**Silane growth with site blocking by hydrogen**

Silane, SiH₄, delivers four hydrogen atoms with every silicon atom that it adds to a growing silicon film. These hydrogen atoms occupy the sites on which further silane would react, until they leave as H₂. The growth rate therefore follows from a balance between the supply of hydrogen by adsorption and its loss by desorption. With adsorption on two sites and hydrogen loss of first order, the balance is a quadratic equation for the hydrogen coverage, and coverage and growth rate have closed forms.

**Quantities and premises**

The surface has N adsorption sites per unit area. The coverage θ is the number of adsorbed hydrogen atoms divided by the number of sites, and 0 ≤ θ ≤ 1. The flux F is the number of silane molecules that strike unit area of the surface per unit time. The growth rate R is the number of silicon atoms added to the film per unit area and time. The derivation uses five premises.

1. Each site holds at most one hydrogen atom. An added silicon atom covers as many sites as it creates, so N stays constant during growth.

2. A silane molecule reacts when it strikes a pair of neighbouring free sites, and it then does so with probability S₀, where 0 < S₀ ≤ 1. Every other molecule returns to the gas as silane. The occupied sites are distributed at random, and the occupation of one site is independent of that of its neighbour.

3. The fragments SiH₃, SiH₂ and SiH pass their hydrogen to free sites so quickly that their own coverage is set to zero. Each reacted molecule thus leaves one silicon atom in the film and four hydrogen atoms on sites. The surface is taken as large, so that free sites for these atoms exist at every θ < 1.

4. Hydrogen leaves the surface as H₂. Each adsorbed hydrogen atom has the same probability k per unit time of being lost, whatever the coverage.

5. The surface temperature T, the flux F and the energy of the incident molecules are constant. Hydrogen does not return from the gas, silicon does not desorb, and silane does not react in the gas.

The constant k counts atoms. The surface loses kNθ hydrogen atoms per unit area and time, which corresponds to kNθ/2 molecules of H₂. If a constant k₂ were defined instead by a molecular desorption rate k₂Nθ, the relation between the two would be k = 2k₂.

**The hydrogen balance**

A given site is free with probability 1 − θ. By premise 2 the two sites of a pair are independent, so both are free with probability (1 − θ)². The number of silane molecules that react per unit area and time is the flux multiplied by this probability and by S₀. Each of them adds one silicon atom, hence

R = S₀F(1 − θ)².  (1)

By premise 3 the same events supply 4S₀F(1 − θ)² hydrogen atoms per unit area and time. By premise 4 the loss is kNθ. The number of adsorbed hydrogen atoms per unit area is Nθ, and N is constant, so

N dθ/dt = 4S₀F(1 − θ)² − kNθ.  (2)

Division by 4S₀F shows that the steady state depends on a single dimensionless parameter,

a = kN/(4S₀F).  (3)

This is the hydrogen loss rate of a fully covered surface divided by the hydrogen supply rate of a bare one. Let θ_H denote the steady coverage. With dθ/dt = 0, equation (2) becomes

(1 − θ_H)² = aθ_H.  (4)

**The steady coverage**

Expanding the square and collecting terms gives

θ_H² − (2 + a)θ_H + 1 = 0.  (5)

The roots of this quadratic are

θ± = 1 + a/2 ± ½√[(2 + a)² − 4].

Since (2 + a)² − 4 = 4a + a², the last term equals √(a + a²/4), and

θ± = 1 + a/2 ± √(a + a²/4).  (6)

For a > 0 both roots are real. The left side of (5) equals 1 at zero coverage and −a at full coverage. It changes sign between them, so one root lies between 0 and 1. The constant term in (5) shows that the product of the roots is 1, so the other root is larger than 1 and cannot be a coverage. The physical root is the smaller one:

θ_H = 1 + a/2 − √(a + a²/4).  (7)

Because the product of the roots is 1, the same coverage can be written as the reciprocal of the larger root,

θ_H = 1/[1 + a/2 + √(a + a²/4)].  (8)

The denominator increases with a. The steady coverage therefore falls when hydrogen loss becomes faster, and it rises when the flux or the reaction probability becomes larger.

**The growth rate**

In the steady state the hydrogen supply 4R equals the loss kNθ_H. This gives

R = kNθ_H/4 = (kN/4)[1 + a/2 − √(a + a²/4)].  (9)

Equation (1) with θ = θ_H gives the same value, since S₀F(1 − θ_H)² = S₀F aθ_H = kNθ_H/4 by (4) and (3). The factor 4 is the number of hydrogen atoms per silane molecule. In terms of H₂, the desorption rate is kNθ_H/2 = 2R, as the net reaction SiH₄ → Si + 2H₂ requires.

If the film contains n silicon atoms per unit volume, a layer of thickness v dt and unit area takes up nv dt atoms in the time dt. This number equals R dt, so the film surface advances at the speed

v = R/n.  (10)

**The two limits**

Since 0 < θ_H < 1, equation (9) gives R < kN/4, and equation (1) gives R < S₀F. The growth rate thus lies below two ceilings, one set by desorption and one by adsorption. Equation (4) also supplies lower bounds.

For the desorption ceiling, aθ_H < a turns (4) into (1 − θ_H)² < a, or θ_H > 1 − √a. With (9),

1 − √a < R/(kN/4) < 1.  (11)

As a → 0 both bounds tend to 1, and R/(kN/4) → 1. The surface is then nearly covered with hydrogen, and silicon is added at one quarter of the rate at which desorption frees sites, because each reacted silane molecule fills four sites with hydrogen. The leading deviation follows from 1 − θ_H = √(aθ_H). As θ_H → 1, the free fraction divided by √a tends to 1, so the growth rate approaches its ceiling as (kN/4)(1 − √a).

For the adsorption ceiling, (1 − θ_H)² < 1 turns (4) into θ_H < 1/a. Since (1 − θ_H)² > 1 − 2θ_H, equation (1) gives

1 − 2/a < R/(S₀F) < 1.  (12)

As a → ∞ both bounds tend to 1, and R/(S₀F) → 1. The surface is then nearly free of hydrogen. The relative shortfall is 1 − (1 − θ_H)² = θ_H(2 − θ_H). By (4), aθ_H = (1 − θ_H)² → 1, so the shortfall multiplied by a tends to 2. The lower bound in (12) therefore contains the leading correction.

The two ceilings are equal when kN/4 = S₀F, that is, at a = 1. Equation (7) then gives θ_H = (3 − √5)/2. By (9) the growth rate is this same fraction, 0.382, of the common ceiling. Half coverage requires (1/2)² = a/2, hence a = 1/2. At that point R is half of the desorption ceiling and one quarter of the adsorption ceiling.

**Response to flux and temperature**

The logarithm of (4) is

2 ln(1 − θ_H) = ln a + ln θ_H.

A small change of the parameters changes ln(1 − θ_H) by −[θ_H/(1 − θ_H)] d ln θ_H. Therefore

−[2θ_H/(1 − θ_H)] d ln θ_H = d ln a + d ln θ_H,

and, after the terms in d ln θ_H are collected,

d ln θ_H = −[(1 − θ_H)/(1 + θ_H)] d ln a.  (13)

At constant N, equation (3) gives d ln a = d ln k − d ln(S₀F), and equation (9) gives d ln R = d ln k + d ln θ_H. Insertion of (13) yields

d ln R = [2θ_H/(1 + θ_H)] d ln k + [(1 − θ_H)/(1 + θ_H)] d ln(S₀F).  (14)

The two coefficients are positive and add up to 1. The second is the local reaction order in silane flux at constant S₀. It tends to 0 on a nearly covered surface and to 1 on a nearly bare one. The first measures how strongly hydrogen desorption controls growth.

Suppose further that k = ν exp(−E/k_BT), with ν and E independent of temperature, and that S₀ and F do not change with the surface temperature. Then d ln k = −E d(1/k_BT). The apparent activation energy of growth, defined as E_app = −d ln R/d(1/k_BT), follows from (14):

E_app = 2θ_HE/(1 + θ_H).  (15)

It equals E in the limit of full coverage and vanishes in the limit of a bare surface. At intermediate coverage it varies with temperature through θ_H, although E itself is constant.

**Approach to the steady state**

It remains to show that the surface reaches the coverage (7). Define the rate g = 4S₀F/N. Equation (2) then reads

dθ/dt = g[(1 − θ)² − aθ] = g(θ − θ_H)(θ − 1/θ_H),  (16)

where the factors follow from the roots of (5). At θ = 0 the derivative is g > 0, and at θ = 1 it is −ga < 0. A coverage that starts between 0 and 1 therefore stays in this interval. Consider the ratio

q = (θ − θ_H)/(θ − 1/θ_H).

Its denominator does not vanish, because 1/θ_H > 1. For θ ≠ θ_H,

d ln|q|/dt = [1/(θ − θ_H) − 1/(θ − 1/θ_H)] dθ/dt = −g(1/θ_H − θ_H).

The difference of the roots in (6) is 2√(a + a²/4) = √(a² + 4a). Hence q decays as exp(−λt) with

λ = g√(a² + 4a).  (17)

Since q → 0 means θ → θ_H, every initial coverage from 0 to 1 leads to the steady state (7). A surface that starts there stays there.

For a surface that is free of hydrogen at t = 0, the initial ratio is q(0) = θ_H². Solving q = θ_H² exp(−λt) for θ gives

θ(t) = θ_H[1 − exp(−λt)]/[1 − θ_H² exp(−λt)].  (18)

The coverage reaches half its steady value when 2[1 − exp(−λt)] = 1 − θ_H² exp(−λt). This means exp(−λt) = 1/(2 − θ_H²), so the time required is

t½ = ln(2 − θ_H²)/λ.  (19)

During this transient the growth rate is given by (1) with the momentary coverage θ(t). Equation (9) applies once supply and loss of hydrogen are equal.

**Numerical illustration**

A silane molecular beam delivers F = 10¹⁶ molecules per cm² and s to a model silicon surface at T = 900 K. The reaction probability on the bare surface is assumed to be S₀ = 0.01, and the site density is assumed to be N = 7 × 10¹⁴ cm⁻². For hydrogen loss, a prefactor ν = 10¹⁵ s⁻¹ and an activation energy E = 2.5 eV are assumed. The film is assumed to contain n = 5 × 10²² silicon atoms per cm³. The results below belong to this model.

The Arrhenius expression gives the loss constant

k = ν exp(−E/k_BT) = 10.0 s⁻¹.

The desorption ceiling is kN/4 = 1.75 × 10¹⁵ cm⁻² s⁻¹, and the adsorption ceiling is S₀F = 1.00 × 10¹⁴ cm⁻² s⁻¹. Their ratio is the parameter (3),

a = 17.5.

Equation (7) then gives the steady hydrogen coverage

θ_H = 0.0514,

and equation (9) gives the growth rate

R = kNθ_H/4 = 9.00 × 10¹³ cm⁻² s⁻¹.

By (10), the film surface advances at v = 0.0180 nm/s.

Since a is larger than 1, the adsorption ceiling is the lower of the two. Site blocking reduces the growth rate by 10.0 percent from S₀F, which is within the bound of 200/a = 11.4 percent set by (12). The local reaction order in flux is (1 − θ_H)/(1 + θ_H) = 0.902. With S₀ independent of surface temperature, the apparent activation energy (15) is 0.244 eV.

When the beam is switched on over a hydrogen-free surface, half the steady coverage is reached after t½ = 0.0623 s. At the same temperature and with the same assumed parameters, the two ceilings would become equal at a flux of aF = 1.75 × 10¹⁷ cm⁻² s⁻¹.

The growth rate follows the adsorption ceiling at low flux and bends towards the desorption ceiling at high flux, remaining below both throughout. The curves show R from (9) and the two ceilings against the silane flux F, with T = 900 K, S₀ = 0.01 and the other assumed parameters held fixed. Around the crossing of the ceilings the transition is gradual, and at the crossing itself R is only 0.382 of their common value.

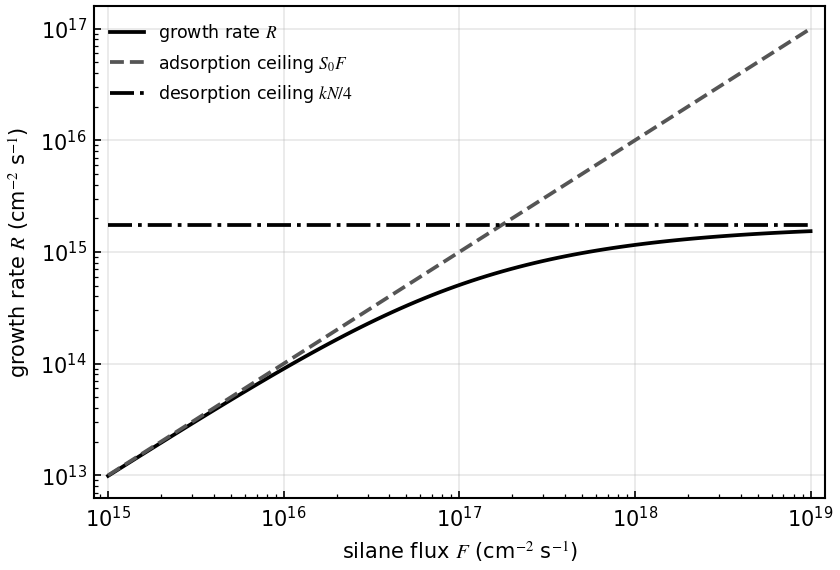

